# Counting phonons with and without equipartition

An electron in the lowest subband of a model silicon wire, 4 nm wide, scatters from bulk acoustic phonons. Panel (a) shows its squared coupling $|M|^2$ to one mode, absorption plus emission. The deformation potential $D$, elastic constant $C$, crystal volume $\Omega$ and transverse form factor $F$ are scaled out, leaving

$$\frac{\hbar\omega}{2}\,\bigl[N+(N+1)\bigr],$$

where $\hbar\omega$ is the phonon energy and $N$ the mean number of phonons in the mode at temperature $T$.

**1. Why do the curves in (a) start out flat?**

The strain factor in front grows as $\omega$. For soft phonons the number of quanta falls as $k_BT/\hbar\omega$, where $k_B$ is Boltzmann's constant. The product is $k_BT$, whatever the phonon's wavelength. This is equipartition, and it sets the height of each dashed line.

**2. Follow the dotted line from 300 K down to 30 K. Does the coupling fall tenfold, as $k_BT$ does?**

Divide the height of the circle by that of the triangle: the ratio is only a little above 5. As $N$ vanishes, the "+1" of spontaneous emission survives, so the coupling cannot sink below $\hbar\omega/2=4.5$ meV. The triangle already sits close to that floor.

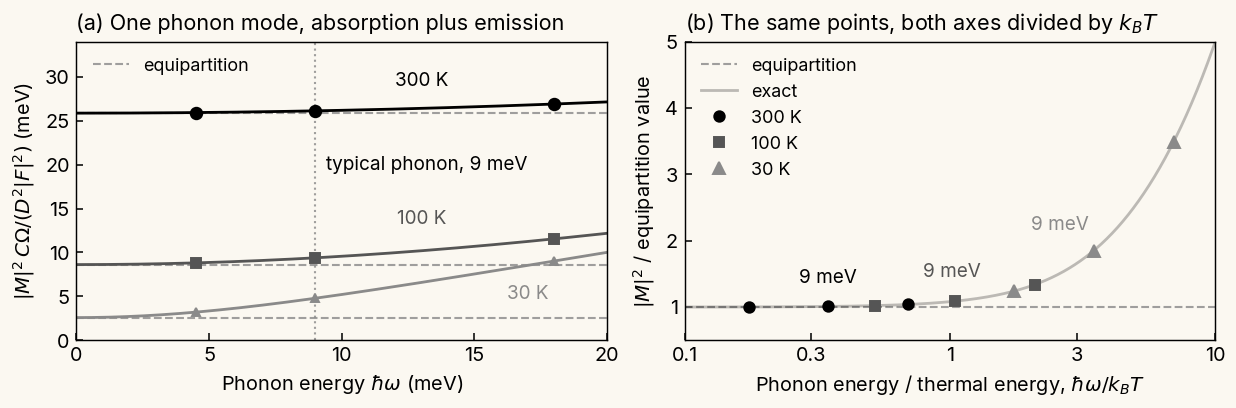

**3. How wrong is equipartition for an 18 meV phonon at 200 K, a case not plotted?**

Only the ratio $\hbar\omega/k_BT$ matters in (b). Doubling both energies from 9 meV and 100 K leaves it unchanged, so the missing point lands on the middle square. Its height above the dashed line is the answer.

**4. At 300 K the 9 meV circle lies almost on its dashed line. Are absorption and emission each described equally well?**

No. Their sum is about 26 meV in the plotted units, and their difference is always $\hbar\omega/2$, here 4.5 meV. Emission therefore contributes about 15 and absorption about 11, whereas equipartition gives each about 13. Each is wrong by roughly a sixth, in opposite directions. The errors linear in $\omega$ cancel in the sum and leave a quadratic one, which is why the curves in (a) lift off so gently.

**5. Does the raised 9 meV triangle in (b) mean that electrons at 30 K scatter more often than equipartition predicts?**

That does not follow. Adding the two processes assumes that both lead to the same final electron states, which requires a negligible phonon energy. At 30 K the sum is nearly all emission, and an electron must have at least 9 meV of kinetic energy to emit this phonon and stay in the subband. The thermal energy is only 2.6 meV, so most electrons cannot. The triangle measures the strength of the coupling; energy conservation decides how much of it can be used.